# The voltage offset behind the one-third rule

**Student:** The one-third rule looks complete. Take $C_{gd}=KV^{-1/2}$, a constant gate current $I_g$ on the plateau and a constant load current $I$. The drain-source voltage then falls from $V_0$ to zero as $V=V_0(1-t/T)^2$, with $T=Q_{gd}/I_g$, and the overlap loss is $IV_0T/3$. What is left to question?

**Lecturer:** The zero of voltage. On the plateau $I_g=-C_{gd}\,dV/dt$, and your law integrates to $\sqrt V=\sqrt{V_0}-I_gt/(2K)$. That puts $V$ itself across the depletion layer.

Model the transistor with a Schottky gate of area $A$ facing an n-type drift region of uniform doping $N$ and permittivity $\varepsilon$. In the depletion approximation the layer carries $V+U$, where $U=\phi-V_{gs}$, $\phi$ is the built-in potential and $V_{gs}$ the plateau gate voltage. Hence

$$C_{gd}=\frac{K}{\sqrt{V+U}},\qquad K=A\sqrt{\frac{q\varepsilon N}{2}}.$$

**Student:** Assume $\phi=$ 1 V and a gate plateau 3 V below the source. Then $U=$ 4.0 V, and at $V_0=$ 600 V the ratio $U/V_0$ is 0.67%. Why bother?

**Lecturer:** Because the square root of that ratio enters. Write $a=\sqrt{V_0+U}$ and $b=\sqrt U$. Now $s=\sqrt{V+U}$ falls linearly from $a$ to $b$ in the time

$$T=\frac{Q_{gd}}{I_g}=\frac{2K(a-b)}{I_g}.$$

The time average of $V=s^2-b^2$ is

$$\frac{a^2+ab+b^2}{3}-b^2=\frac{(a-b)(a+2b)}{3}.$$

Since $V_0=(a-b)(a+b)$, the loss is

$$E=\frac{IV_0T}{3}\left(1+\frac{b}{a+b}\right),\qquad \frac{b}{a+b}=\sqrt{\frac{U}{V_0}}+O\!\left(\frac{U}{V_0}\right).$$

**Student:** And in numbers?

**Lecturer:** The leading term is 8.2%; the full expression gives 7.5%.

For the energy, let the field run along $a^*$ in Ga₂O₃, with static dielectric constant 10.2 (compiled value, Gopalan 2020). Assume $N=$ 10¹⁶ cm⁻³, $A=$ 1 mm², $I_g=$ 0.5 A and a drift layer 10 µm thick. The depletion layer at full voltage is 8.25 µm wide, so it fits.

At $I=$ 10 A, the model gives:

| Quantity | Value |
|---|---|
| $Q_{gd}$ | 12.1 nC |
| $T$ | 24.3 ns |
| $IV_0T/3$ | 48.6 µJ |
| $E$ with offset | 52.2 µJ |

**Student:** So the offset makes the transistor lossier?

**Lecturer:** No. Hold $K$ and $I_g$ fixed and compare with the loss $E_0$ at $U=0$:

$$\frac{E}{E_0}=\frac{(a-b)^2(a+2b)}{V_0^{3/2}}=1-\frac{3U}{2V_0}+O\!\left(\left(\frac{U}{V_0}\right)^{3/2}\right).$$

The terms in $\sqrt{U/V_0}$ cancel: the offset raises the coefficient but shortens $T$. Here the loss drops by 0.90%.

**Student:** Then which correction do I apply?

**Lecturer:** It depends on your $T$. If it comes from the actual $Q_{gd}$, multiply $IV_0T/3$ by $1+b/(a+b)$. If you computed it as $2K\sqrt{V_0}/I_g$, the one-third rule already contains the cancellation, and what remains is the factor $E/E_0$.

The loss $E$, divided by the one-third rule's value for each choice of $T$, is plotted against $\sqrt{U/V_0}$; both ratios depend on $U/V_0$ alone. With $T$ from the actual $Q_{gd}$ the ratio rises linearly at first, whereas with $T=2K\sqrt{V_0}/I_g$ it starts flat and then falls below one. At our example, the vertical line, the first correction is +7.5% and the second only −0.90%.

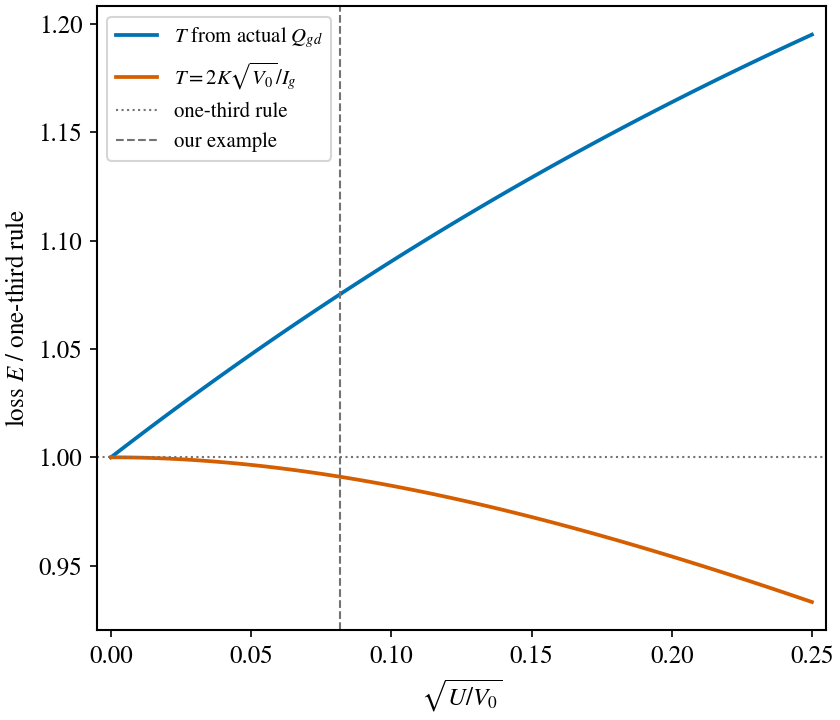

